Swendsen–Wang updates and improved estimators from the Edwards–Sokal measure

A finite lattice has N sites and N_p neighbour pairs ⟨ij⟩, each counted once. Every site carries a spin s_i = ±1, and the energy in zero field is

H(s) = −J Σ_⟨ij⟩ s_i s_j, with J > 0.

At a temperature T > 0 put β = 1/(k_B T) and K = βJ. The Ising distribution is P(s) = exp(−βH)/Z, and angular brackets around an observable denote its equilibrium average. Define

M = Σ_i s_i, m = M/N, S = N⟨m²⟩ = ⟨M²⟩/N.

The symbol δ(x,y) is 1 for x = y and 0 otherwise, and binom(a,b) is the binomial coefficient. Problems 1 to 5 hold for any finite set of sites and pairs with this energy. Problems 6 to 9 apply them to a lattice model of β-brass.

Problem 1. One weight with two marginals

Place a second variable n_ij = 0 or 1 on every pair, and call a pair with n_ij = 1 a bond. The bonds divide the sites into connected components, called clusters; a site without bonds is a cluster of size one. Let |n| be the number of bonds and k(n) the number of clusters. The Edwards–Sokal weight is

W(s,n) = Π_⟨ij⟩ [(1 − p) δ(n_ij,0) + p δ(n_ij,1) δ(s_i,s_j)].  (1)

Find the p for which the sum of W over the bond variables is proportional to the Ising weight. Then sum W over the spins instead.

Solution. Each n_ij appears in one factor, so the sum over n can be taken pair by pair. A pair contributes 1 − p + p δ(s_i,s_j), which is 1 for parallel spins and 1 − p for antiparallel spins. The Boltzmann factor of the pair, divided by exp(K), is exp[K(s_i s_j − 1)], which is 1 for parallel spins and exp(−2βJ) for antiparallel spins. The two agree when

p = 1 − exp(−2βJ).  (2)

With this choice, kept from here on,

Σ_n W(s,n) = exp(−K N_p) exp(−βH(s)).  (3)

The total weight is therefore Z_W = exp(−K N_p) Z, and P(s,n) = W(s,n)/Z_W is a joint probability whose spin marginal is the Ising distribution.

Now fix n. The weight vanishes unless every bond joins parallel spins, that is, unless the spin is constant on each cluster. Call such a spin configuration compatible with n. Each cluster can take two signs, so there are 2^k(n) compatible configurations, and all have the weight p^|n| (1 − p)^(N_p − |n|). The bond marginal is

P(n) = p^|n| (1 − p)^(N_p − |n|) 2^k(n) / Z_W.  (4)

This is the Fortuin–Kasteleyn distribution: the weight of independent bonds, multiplied by a factor 2 for each cluster.

Problem 2. The Swendsen–Wang update

Find the conditional distributions P(n|s) and P(s|n). Show that drawing from them in turn gives a Markov chain that obeys detailed balance and converges to the Ising distribution.

Solution. Dividing (1) by (3) leaves a product over pairs, so the bond variables are independent once the spins are given. An antiparallel pair has n_ij = 0. A parallel pair has n_ij = 1 with probability p and n_ij = 0 with probability 1 − p.

Dividing P(s,n) by (4) gives P(s|n) = 2^(−k(n)) for compatible spins and zero for the others. Once the bonds are given, the clusters thus carry independent signs, each +1 or −1 with probability 1/2.

A Swendsen–Wang update consists of these two draws:

(a) Erase all bonds, and put a new bond on each parallel pair with probability p.

(b) Identify the clusters, and give each of them a new sign, +1 or −1 with probability 1/2.

The transition probability is t(s→s′) = Σ_n P(n|s) P(s′|n). Since P(s) P(n|s) = P(s,n),

P(s) t(s→s′) = Σ_n P(s,n) P(s′,n)/P(n).  (5)

The right side is symmetric in s and s′. Detailed balance therefore holds with every update accepted.

Because p < 1, step (a) produces no bond at all with a probability of at least (1 − p)^N_p. Step (b) then reaches any s′ with probability 2^(−N). All transition probabilities are positive, and by the Perron–Frobenius theorem the chain converges to its unique stationary distribution, P(s). In the stationary chain the spins and bonds present after step (a) have the distribution P(s,n). The clusters built during the update are thus samples of (4).

Problem 3. Spin averages as cluster averages

Write i↔j when sites i and j belong to the same cluster. Let |C| be the number of sites in cluster C, and let Q_r = Σ_C |C|^r, summed over all clusters of a bond configuration. Express ⟨s_i s_j⟩, S and ⟨M⁴⟩ as averages over the bonds.

Solution. Average first over the spins at fixed n. Denote the sign of cluster C by τ_C. By Problem 2 these signs are independent, with mean zero and τ_C² = 1. If i and j lie in one cluster, s_i s_j = 1. If they lie in different clusters, s_i s_j is a product of two independent signs and has mean zero. Hence

⟨s_i s_j | n⟩ = γ_ij(n),

where γ_ij is 1 if i↔j and 0 otherwise. The average over n gives

⟨s_i s_j⟩ = Prob(i↔j).  (6)

Next, M = Σ_C |C| τ_C. In M² the cross terms average to zero, so ⟨M² | n⟩ = Q₂ and

S = N⟨m²⟩ = ⟨Σ_C |C|²⟩/N.  (7)

In M⁴ a term survives the average when each sign occurs an even number of times. Either all four factors come from one cluster, or they form two pairs from different clusters, and four factors can be paired in three ways. With the second sum running over ordered pairs of clusters,

⟨M⁴ | n⟩ = Σ_C |C|⁴ + 3 Σ_(C≠C′) |C|² |C′|² = Q₄ + 3(Q₂² − Q₄).

Therefore

⟨M⁴⟩ = 3⟨Q₂²⟩ − 2⟨Q₄⟩.  (8)

Problem 4. Why the cluster estimators are improved

Show that replacing a spin observable O by its conditional mean ⟨O | n⟩ keeps the mean and cannot increase the variance of a single equilibrium sample. Find the reduction for s_i s_j and for M².

Solution. Averaging ⟨O | n⟩ over n returns ⟨O⟩. The law of total variance states that

Var(O) = Var(⟨O | n⟩) + ⟨Var(O | n)⟩.  (9)

The last term is not negative. It is the noise of the cluster signs, which the conditional mean has summed out. For this reason ⟨O | n⟩ is called an improved estimator.

For two sites let g = ⟨s_i s_j⟩, with 0 < g < 1. The product s_i s_j has square 1 and variance 1 − g². The indicator γ_ij equals its own square and has variance g(1 − g). The ratio is

Var(γ_ij)/Var(s_i s_j) = g/(1 + g).  (10)

The mean of R independent samples has 1/R times the variance of one sample. At equal statistical error, the spin product therefore needs (1 + g)/g times as many independent samples as the indicator. For g = 0.01 this factor is 101.

For M², equations (7) and (8) give

Var(M²) − Var(Q₂) = ⟨M⁴⟩ − ⟨Q₂²⟩ = 2⟨Q₂² − Q₄⟩.  (11)

In the limit p → 0 all clusters are single sites and Q₂ = Q₄ = N. The variance of Q₂ then vanishes, while that of M² tends to 2N(N − 1).

Problem 5. The mean size of a Wolff cluster

A Wolff update chooses a seed site uniformly at random and grows a cluster C₀ from it. Each pair that joins a site of the growing cluster to a parallel spin outside it is tested once, and the outside site is added with probability p. When no untested pair of this kind remains, all spins of C₀ are reversed. Show that the update samples the Ising distribution, and find the equilibrium mean of |C₀| per update.

Solution. At fixed spins the bond variables are independent, so the order in which they are drawn has no effect, and the pairs left untested cannot alter C₀. The update is thus equivalent to drawing all bonds from P(n|s), choosing a seed and reversing the cluster that contains it.

For fixed n and a fixed seed, this reversal takes a compatible s to a compatible s′, and a second reversal takes s′ back to s. Both configurations have the same weight (1). The path from s to s′ through this n and this seed has the equilibrium probability P(s,n)/N, and the reverse path has the equal probability P(s′,n)/N. Summing over n and over seeds gives detailed balance. Every single spin can be reversed alone with positive probability, so the chain is irreducible, and its long-run averages are equilibrium averages.

At fixed n the seed falls in cluster C with probability |C|/N. The conditional mean of |C₀|^r is then Σ_C (|C|/N) |C|^r, so that

⟨|C₀|^r⟩ = ⟨Q_(r+1)⟩/N.  (12)

For r = 1, comparison with (7) gives

S = N⟨m²⟩ = ⟨Σ_C |C|²⟩/N = ⟨|C₀|⟩.  (13)

There are now three unbiased estimators of S: M²/N, Q₂/N and |C₀|. The second is the conditional mean at fixed n of both the first and the third. By (9) its variance does not exceed that of either.

Problem 6. A lattice model of β-brass

Model CuZn by a rigid body-centred cubic lattice of L × L × L cubic cells of edge d, with periodic boundaries and L ≥ 2. The cube corners form sublattice A and the cube centres form sublattice B. There are N = 2L³ sites, each with 8 nearest neighbours on the other sublattice. Each site holds one atom, with σ_i = +1 for Cu and σ_i = −1 for Zn. Assume that the energy is a sum of constant nearest-neighbour pair energies ε_CuCu, ε_ZnZn and ε_CuZn, with 2ε_CuZn < ε_CuCu + ε_ZnZn. The composition may fluctuate at a fixed difference of chemical potentials Δμ = μ_Cu − μ_Zn.

Find the Δμ at which the model reduces to H(s). Express the (1,0,0) superlattice intensity and the variance of the composition through clusters.

Solution. The three pair energies are reproduced by the expression ε₀ + ε₁(σ_i + σ_j) + J σ_i σ_j, with

ε₀ = (ε_CuCu + ε_ZnZn + 2ε_CuZn)/4,
ε₁ = (ε_CuCu − ε_ZnZn)/4,
J = (ε_CuCu + ε_ZnZn − 2ε_CuZn)/4 > 0.

Each site belongs to 8 pairs, and N_Cu − N_Zn = Σ_i σ_i. The energy E, less the chemical potential terms, is therefore

E − μ_Cu N_Cu − μ_Zn N_Zn = constant + J Σ_⟨ij⟩ σ_i σ_j + (8ε₁ − Δμ/2) Σ_i σ_i.

The last term vanishes at

Δμ = 4(ε_CuCu − ε_ZnZn),  (14)

which is assumed from here on. The weight is then unchanged by the exchange of Cu and Zn on all sites, and the mean Cu fraction is 1/2.

Put η_i = +1 on A and η_i = −1 on B, and define s_i = η_i σ_i. Every pair joins A to B, so σ_i σ_j = −s_i s_j, and the remaining term is H(s). The quantity m becomes x_A − x_B, the difference between the Cu fractions of the two sublattices. It is ±1 in the two fully ordered arrangements, where Cu fills one sublattice and Zn the other.

In terms of atoms, step (a) puts bonds with probability p between unlike neighbours. Each cluster has Cu on one sublattice and Zn on the other, and reversing it exchanges the two species on all its sites. If it has a sites on A and b sites on B, the reversal changes N_Cu by ±(a − b). The updates thus work at fixed Δμ and do not conserve the composition.

In kinematic scattering, a site with scattering factor f_Cu or f_Zn contributes the amplitude (f_Cu + f_Zn)/2 + σ_i Δf/2, where Δf = f_Cu − f_Zn, multiplied by its phase factor. At the wave vector (2π/d)(1,0,0) the phase factor is +1 on corners and −1 on centres, so it equals η_i. Since Σ_i η_i = 0, the total amplitude is M Δf/2. By (13) the mean intensity per site is

I₁₀₀ = |Δf|² S/4 = |Δf|² ⟨|C₀|⟩/4.  (15)

The Cu fraction is x = 1/2 + Σ_i σ_i/(2N). Its variance is D/(4N), where

D = ⟨(Σ_i σ_i)²⟩/N = (1/N) Σ_i Σ_j η_i η_j Prob(i↔j)

by (6). All sites are equivalent under translations, so i may be fixed on A. If the cluster of that site has a sites on A and b sites on B, then

S = ⟨a + b⟩, D = ⟨a − b⟩.  (16)

Problem 7. Ordering as percolation

Say that the alloy has long-range order if ⟨m²⟩ does not tend to zero as L → ∞. Let ρ be the fraction of all sites that lie in the largest cluster. Show that long-range order is present if and only if ⟨ρ⟩ does not tend to zero. Then find a temperature above which there is no long-range order. Use the assumed value J = 10 meV; all numbers obtained from it belong to the model and not to real brass.

Solution. The sum Q₂ is at least its largest term, (ρN)². It is at most ρN Σ_C |C| = ρN². Divide by N², average, and use (7) together with ⟨ρ⟩² ≤ ⟨ρ²⟩:

⟨ρ⟩² ≤ ⟨m²⟩ ≤ ⟨ρ⟩.  (17)

Thus ⟨m²⟩ tends to zero if and only if ⟨ρ⟩ does. The order–disorder transition of the model is the percolation transition of its Fortuin–Kasteleyn clusters, at which one cluster begins to hold a finite fraction of the sites.

For any given spins, a specified self-avoiding path of ℓ pairs consists entirely of bonds with probability p^ℓ or zero. Its probability after averaging over the spins is therefore at most p^ℓ. At most 8·7^(ℓ−1) such paths start at the seed, since the first step has 8 choices and each later step at most 7. Every site of C₀ other than the seed ends at least one path of bonds. For p < 1/7, equation (13) then gives

S ≤ 1 + Σ_(ℓ≥1) 8·7^(ℓ−1) p^ℓ = (1 + p)/(1 − 7p).  (18)

This bound does not depend on L, so ⟨m²⟩ = S/N tends to zero. By (2), the condition p < 1/7 is the same as T > T*, with

T* = [2/ln(7/6)] J/k_B = 1510 K.

The transition temperature of the model cannot exceed T*.

Problem 8. The cluster distribution of a sixteen-site cell

Take L = 2. Find the probability r(a,b) that the cluster of a given A site has a sites on A and b sites on B.

Solution. The 8 neighbours of a corner site are distinct under the periodic boundaries, and the cell has 8 centre sites in all. Every A site is therefore a neighbour of every B site, with N = 16 and N_p = 64.

Put u = exp(2βJ) and w = p/(1 − p) = u − 1. Apart from a constant factor, the weight (4) is w^|n| 2^k(n). For a sites on A and b sites on B, with all ab pairs present, let Y(a,b) be the sum of this weight over the bond configurations. By Problem 1, Y is also the sum over spins of u raised to the number of parallel pairs. If a′ of the A spins are +1, each B spin contributes u^a′ + u^(a−a′), so

Y(a,b) = Σ_(a′=0…a) binom(a,a′) [u^a′ + u^(a−a′)]^b.  (19)

Let c(a,b) be the sum of w^|n| over those bond configurations that join all a + b sites into one cluster. The sum of w^|n| over all configurations is (1 + w)^(ab) = u^(ab). Sort these configurations by the cluster of one marked A site, which has a′ sites on A and b′ on B. No bond leaves that cluster, and the pairs among the remaining sites are unrestricted. For a ≥ 1 this gives

u^(ab) = Σ_(a′=1…a) Σ_(b′=0…b) binom(a−1,a′−1) binom(b,b′) c(a′,b′) u^((a−a′)(b−b′)).  (20)

The term with a′ = a and b′ = b is c(a,b) itself, so (20) determines these sums in order of increasing size. For example, c(1,0) = 1, c(1,1) = w and c(2,2) = 4w³ + w⁴.

In the full cell, the other sites of the seed's cluster can be chosen in binom(7,a−1) binom(8,b) ways. The cluster has the weight 2c(a,b), and the remaining sites have the weight Y(8−a,8−b). Hence, for 1 ≤ a ≤ 8 and 0 ≤ b ≤ 8,

r(a,b) = 2 binom(7,a−1) binom(8,b) c(a,b) Y(8−a,8−b)/Y(8,8).  (21)

Problem 9. Superlattice intensity and its statistical error

For the sixteen-site cell with the assumed J = 10 meV, compute S and D from the spins at several temperatures. At 800 K compute them again from the clusters, and compare the variances of the three estimators of S.

Solution. Let ν_A and ν_B count the spins s_i = +1 on the two sublattices. Since every A site is paired with every B site, the total Boltzmann weight of given counts is

binom(8,ν_A) binom(8,ν_B) exp[K(2ν_A − 8)(2ν_B − 8)].  (22)

Here M = 2(ν_A + ν_B) − N and Σ_i σ_i = 2(ν_A − ν_B). Summing over both counts from 0 to 8 gives the following values.

T = 400 K: p = 0.440, S = 15.3, ⟨m²⟩ = 0.957, D = 0.0384
T = 600 K: p = 0.321, S = 11.7, ⟨m²⟩ = 0.729, D = 0.182
T = 800 K: p = 0.252, S = 6.71, ⟨m²⟩ = 0.419, D = 0.350
T = 1200 K: p = 0.176, S = 3.03, ⟨m²⟩ = 0.189, D = 0.523
T = 2000 K: p = 0.110, S = 1.77, ⟨m²⟩ = 0.110, D = 0.668

By (13), the column S is also the mean number of sites changed by one Wolff update, and it falls from each temperature to the next. At 400 K, (17) places the mean fraction of sites in the largest cluster between 0.957 and 0.978. The temperature 2000 K lies above T*, and there (18) limits S to 4.76 for a cell of any size.

At 800 K, equations (19) to (21) give

Σ (a + b) r(a,b) = 6.7120, Σ (a − b) r(a,b) = 0.35005.

The spin sums (22) give S = 6.7120 and D = 0.35005, as (16) requires. The Cu fraction has the standard deviation √(D/(4N)) = 0.0740 about its mean of 1/2.

The gap between S and D narrows on heating: S falls from nearly N = 16 and D rises from nearly zero, and they approach from opposite sides the value 1 of randomly occupied sites. The curves show the spin sums (22) against temperature for the sixteen-site cell with J = 10 meV, on a logarithmic vertical axis. The two points at 800 K are the cluster averages ⟨a + b⟩ and ⟨a − b⟩, which lie on the curves.

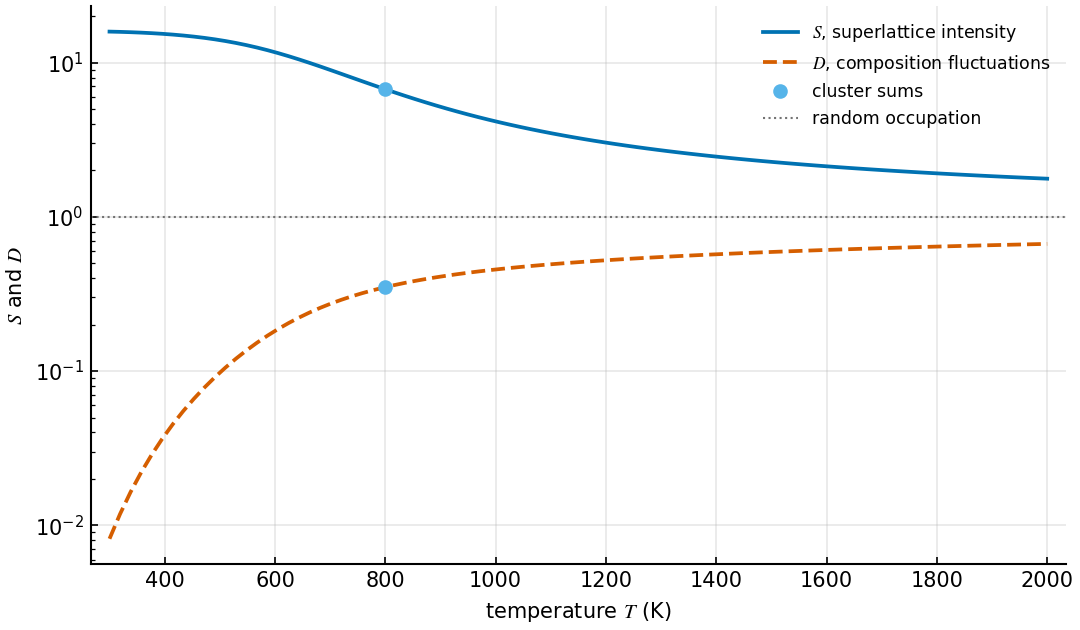

The variances need three more moments. The spin sums give ⟨M⁴⟩/N² = 70.37. The distribution r(a,b) gives ⟨|C₀|²⟩ = 70.30 and ⟨|C₀|³⟩ = 843.4. By (12), ⟨Q₄⟩ = N⟨|C₀|³⟩, and by (8), ⟨Q₂²⟩ = (⟨M⁴⟩ + 2⟨Q₄⟩)/3. Therefore

Var(M²/N) = ⟨M⁴⟩/N² − S² = 25.3,
Var(|C₀|) = ⟨|C₀|²⟩ − S² = 25.2,
Var(Q₂/N) = (⟨M⁴⟩ + 2N⟨|C₀|³⟩)/(3N²) − S² = 13.5.

The sum over all clusters has the smallest variance, in agreement with Problem 5. To reach the same error with independent samples, the spin estimator needs 1.87 times as many of them, and the single Wolff cluster 1.86 times as many.

In this cell of the CuZn model at 800 K, a Wolff update thus exchanges Cu and Zn on 6.71 sites on average. By (15) the same number is the ratio of the (1,0,0) intensity to its value |Δf|²/4 for randomly and independently occupied sites, so that I₁₀₀ = 1.68 |Δf|².